# Slip annulus under an ultrasonically sheared ball contact

I want the part of a ball–pad contact that slips when a steady normal force $P$ is joined by an oscillating tangential force of amplitude $Q<\mu P$.

**Premises.** Both bodies are isotropic elastic half-spaces as far as local deformation goes, with shear moduli $G_1,G_2$ and Poisson ratios $\nu_1,\nu_2$ between 0 and 1/2. Inertia is left out. $P$ is applied first, leaves no tangential traction, and stays constant. It makes the Hertz pressure

$$p(r)=p_0\sqrt{1-r^2/a^2},\qquad p_0=\frac32\,\frac{P}{\pi a^2},\qquad r<a .$$

I drop the coupling between normal and tangential loading. Coulomb friction with one coefficient $\mu$ acts locally, and I take the traction to be parallel to the tangential force, along $x$. Problem 2 bounds the misalignment this leaves.

**Conventions.** The ball pushes the pad towards $+x$, and $q$ is the traction on the pad. $U_x$ is the sum of the pad's surface displacement along $+x$ and the ball's along $-x$, each relative to its own distant material. $U_y$ is the same sum for $y$. I write

$$S=\frac1{G_1}+\frac1{G_2},\qquad \bar\nu=\frac1S\left(\frac{\nu_1}{G_1}+\frac{\nu_2}{G_2}\right),\qquad H_b(r)=\begin{cases}\sqrt{b^2-r^2}, & r<b\\ 0, & r\ge b.\end{cases}$$

A subscript $+$ on a bracket means its positive part: $(z)_+=\max(z,0)$.

## Problem 1: displacement under a hemispherical traction

*A traction $q=(q_0/b)H_b(r)$ acts along $x$. Find $U_x$ and $U_y$ at any surface point $(x,y)$, inside or outside the loaded disc.*

**Solution.** I start from Cerruti's solution for a tangential point force on a half-space. At distance $s$, along a line at angle $\varphi$ to the $x$ axis, a force $q\,dA$ contributes

$$dU_x=\frac{S\,q\,dA}{2\pi s}\,(1-\bar\nu\sin^2\varphi),\qquad dU_y=\frac{S\,q\,dA}{2\pi s}\,\bar\nu\sin\varphi\cos\varphi .$$

In polar coordinates about the field point, $dA=s\,ds\,d\varphi$, so the factor $1/s$ cancels. Both angular weights are unchanged by $\varphi\to\varphi+\pi$. I can therefore integrate over whole lines through the point, with $0<\varphi<\pi$.

Such a line passes the disc's centre at distance $|d|$, where $d=x\sin\varphi-y\cos\varphi$. If $|d|<b$, it cuts a chord of half-length $h=\sqrt{b^2-d^2}$. With $t$ measured from the chord's midpoint,

$$\int q\,ds=\frac{q_0}{b}\int_{-h}^{h}\sqrt{h^2-t^2}\,dt=\frac{\pi q_0}{2b}(b^2-d^2).$$

If $|d|\ge b$, the line misses the load and contributes zero. Hence

$$U_x=\frac{q_0S}{4b}\int_0^\pi(1-\bar\nu\sin^2\varphi)\,(b^2-d^2)_+\,d\varphi,$$

and $U_y$ follows on replacing the angular weight by $\bar\nu\sin\varphi\cos\varphi$.

## Problem 2: a traction that holds the centre still

*Let the friction limit $q=\mu p$ be reached in $c<r<a$. Find a traction for $r<c$ that gives this disc a uniform displacement, and check friction in both zones.*

**Solution.** I subtract a second hemisphere, of radius $c$, from the full-sliding traction:

$$q(r)=\frac{\mu p_0}{a}\left[H_a(r)-H_c(r)\right].$$

In the form used in Problem 1, the first part has $q_0/b=\mu p_0/a$ with $b=a$. The second has the same ratio with $b=c$, and a minus sign. For a point in the contact, $|d|\le r\le a$, so the two brackets combine as

$$(a^2-d^2)-(c^2-d^2)_+=a^2-c^2-(d^2-c^2)_+ .$$

For $r\le c$ the last term vanishes on every line. The displacement there is uniform,

$$U_x=\delta=\frac{\pi\mu p_0S(2-\bar\nu)}{8a}\,(a^2-c^2),\qquad U_y=0,$$

because $\int_0^\pi(1-\bar\nu\sin^2\varphi)\,d\varphi=\pi(2-\bar\nu)/2$ and $\int_0^\pi\sin\varphi\cos\varphi\,d\varphi=0$. The disc sticks if the distant part of the ball moves by this $\delta$ relative to the distant part of the pad. Its traction obeys $0\le q\le\mu p$, since $0\le H_c\le H_a$.

In the ring, the ball surface moves relative to the pad surface by

$$s_x=\delta-U_x=\frac{\mu p_0S}{4a}\int_0^\pi(1-\bar\nu\sin^2\varphi)\,(d^2-c^2)_+\,d\varphi>0 .$$

The ball slips towards $+x$, and the friction on it points towards $-x$. The integral grows as $c$ shrinks, so the slip rate has this sign too while the ring widens.

The transverse slip $s_y=-U_y$ has the same integrand with weight $\bar\nu\sin\varphi\cos\varphi$. The ratio of the two slips cannot exceed the largest ratio of their weights:

$$\frac{|s_y|}{s_x}\le\max_\varphi\frac{\bar\nu\,|\sin\varphi\cos\varphi|}{1-\bar\nu\sin^2\varphi}=\frac{\bar\nu}{2\sqrt{1-\bar\nu}} .$$

This bounds the angle between the slip and the assumed friction direction. The same bound holds for the slip rates, because differentiating with respect to $c$ leaves the two angular weights in place.

## Problem 3: the inner radius

*Find $c$ from the tangential force $Q$.*

**Solution.** A hemisphere of radius $b$ carries

$$2\pi\int_0^b r\sqrt{b^2-r^2}\,dr=\frac{2\pi b^3}{3}.$$

Integrating the traction of Problem 2 then gives

$$Q=\frac{\mu p_0}{a}\,\frac{2\pi}{3}(a^3-c^3)=\mu P\left(1-\frac{c^3}{a^3}\right),$$

where I used $P=2\pi a^2p_0/3$. Solving for the radius,

$$\boxed{\,c=a\left(1-\frac{Q}{\mu P}\right)^{1/3}\,}$$

Slip fills $c<r<a$. It starts at the rim, and $c$ reaches zero when $Q$ reaches $\mu P$.

## Problem 4: does the ring survive force reversal?

*The force falls from its peak $Q$ to an instantaneous value $F$, with $-Q\le F\le Q$. Find the reverse-slip zone and the region covered in a full cycle.*

**Solution.** Reverse slip in $c'<r<a$ must turn the traction from $+\mu p$ to $-\mu p$, a change of $-2\mu p$. I therefore add $-2$ times the solution of Problem 2, with inner radius $c'$. The disc $r<c'$ undergoes a uniform displacement increment, so no new slip occurs there. In the ring, the added slip and its rate have reversed sign, as the reversed friction requires.

The force balance is

$$F=Q-2\mu P\left(1-\frac{c'^3}{a^3}\right),\qquad c'=a\left(1-\frac{Q-F}{2\mu P}\right)^{1/3}.$$

At $F=Q$ this gives $c'=a$: the whole contact sticks at the instant of reversal. At $F=-Q$ it gives $c'=c$. In between, $c\le c'\le a$, and the total traction is

$$q=\frac{\mu p_0}{a}\left(2H_{c'}-H_a-H_c\right).$$

Since $H_c\le H_{c'}\le H_a$, this stays between $-\mu p$ and $+\mu p$. At $F=-Q$ it is the mirror image of the traction at the first peak, so the next half-cycle repeats the argument with signs exchanged.

Each half-cycle sweeps slip from the rim in to $c$. The slip annulus of the oscillation is the ring of Problem 3, with $Q$ read as the amplitude. The disc $r<c$ sticks throughout.

## Problem 5: slipped area and drive stroke

*Relate the slipped fraction of the contact area to the force amplitude and to the displacement amplitude $\delta$.*

**Solution.** The fraction is

$$f=1-\frac{c^2}{a^2}=1-\left(1-\frac{Q}{\mu P}\right)^{2/3}.$$

Putting the Hertz value of $p_0$ into the $\delta$ of Problem 2,

$$\delta=\delta_s f,\qquad \delta_s=\frac{3\mu P\,S(2-\bar\nu)}{16a}.$$

Here $\delta_s$ is the displacement at which the whole contact starts to slide. The slipped fraction is thus proportional to the displacement amplitude, with $f=\delta/\delta_s$. For half the area to slip, I need $\delta=\delta_s/2$, or $Q=\mu P(1-2^{-3/2})$.

## Problem 6: copper ball on an aluminium pad

*A copper ball is pressed on an aluminium pad with $P=$ 20 mN and sheared ultrasonically with amplitude $Q=$ 5 mN. Find the slip annulus, the drive displacement and the slip at the leading edge.*

**Model.** I take the lower face of the ball as a shallow spherical crown of assumed radius $\rho=$ 2 mm, and the friction coefficient as an assumed $\mu=$ 0.4. The pad is a flat aluminium half-space. Both metals are taken to remain elastic. The lengths below belong to this model.

**Elastic constants.** The compiled room-temperature values listed by D. N. Blaschke are:

| Metal | $C_{11}$ (GPa) | $C_{12}$ (GPa) | $C_{44}$ (GPa) |
|---|---:|---:|---:|
| Cu | 168.3 | 121.2 | 75.7 |
| Al | 106.75 | 60.41 | 28.34 |

I replace each cubic metal by an isotropic one with bulk modulus $K=(C_{11}+2C_{12})/3$. For $G$ I take the Hill average, the mean of the Voigt and Reuss values:

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},\qquad \nu=\frac12\left(1-\frac{G}{K+G/3}\right) .$$

This gives $G=$ 47.5 GPa and $\nu=$ 0.345 for copper, and $G=$ 26.1 GPa and $\nu=$ 0.345 for aluminium.

The dropped coupling would vanish if $(1-2\nu)/G$ were equal in the two metals. The aluminium value is 1.81 times the copper value, so decoupling is a modelling assumption for this pair.

**Solution.** Hertz's law for the crown on a flat gives

$$a=\left(\frac{3P\rho}{4E^*}\right)^{1/3},\qquad \frac1{E^*}=\frac{1-\nu_1}{2G_1}+\frac{1-\nu_2}{2G_2}.$$

I find $E^*=$ 51.5 GPa, $a=$ 8.35 µm and $p_0=$ 137 MPa. The contact radius is below one hundredth of the crown radius, which suits the half-space premise for the ball's crown.

The friction limit is $\mu P=$ 8 mN, above the applied amplitude, so a stuck disc remains. With $Q/(\mu P)=$ 0.625, the boxed result gives

$$\frac ca=\left(1-\frac{Q}{\mu P}\right)^{1/3}.$$

| Quantity | Model result |
|---|---:|
| Radius ratio $c/a$ | 0.721 |
| Inner radius $c$ | 6.02 µm |
| Ring width $a-c$ | 2.33 µm |
| Slipped area fraction $f$ | 0.480 |
| Displacement amplitude $\delta$ | 8.46 nm |
| Displacement at full sliding $\delta_s$ | 17.6 nm |

As the force falls through zero, Problem 4 with $F=0$ puts the reverse-slip front at $c'=$ 7.37 µm. The front then moves inward to $c$ by the opposite peak.

The slip-front radius is plotted against the force amplitude $Q$, both at the force peaks and as the force falls through zero, with $P=$ 20 mN, $\rho=$ 2 mm and $\mu=$ 0.4 held fixed. The slip annulus lies between $c$ and the contact radius $a$; it widens ever faster as $Q$ grows, until $c$ reaches the centre at $Q=\mu P$. The front at $F=0$ moves inward much less.

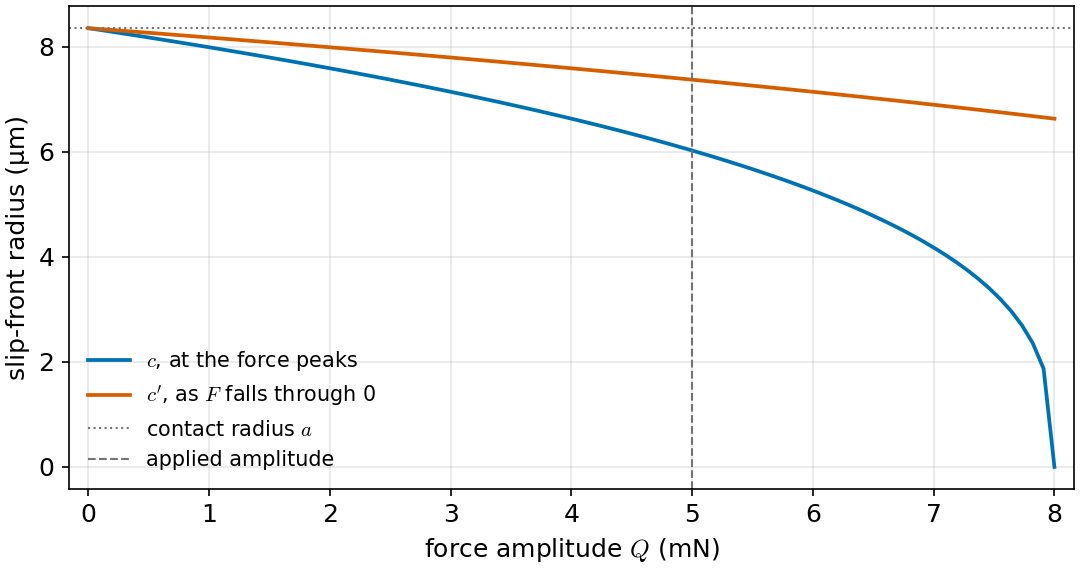

At the leading edge $(x,y)=(a,0)$, I have $d=a\sin\varphi$. The slip of Problem 2 at the first force peak becomes

$$s_x=\frac{\mu p_0Sa}{2}\int_{\arcsin(c/a)}^{\pi/2}(1-\bar\nu\sin^2\varphi)\left(\sin^2\varphi-\frac{c^2}{a^2}\right)d\varphi ,$$

which is 2.20 nm. By Problem 4, the following half-cycle changes the slip by twice this amount, in the opposite direction.

The bound on slip direction gives $|s_y|/s_x\le$ 0.213, so the slip lies within 12.0 degrees of the assumed friction axis.

To make half the contact area slip at the same $P$, I would set the amplitude to $Q=\mu P(1-2^{-3/2})=$ 5.17 mN.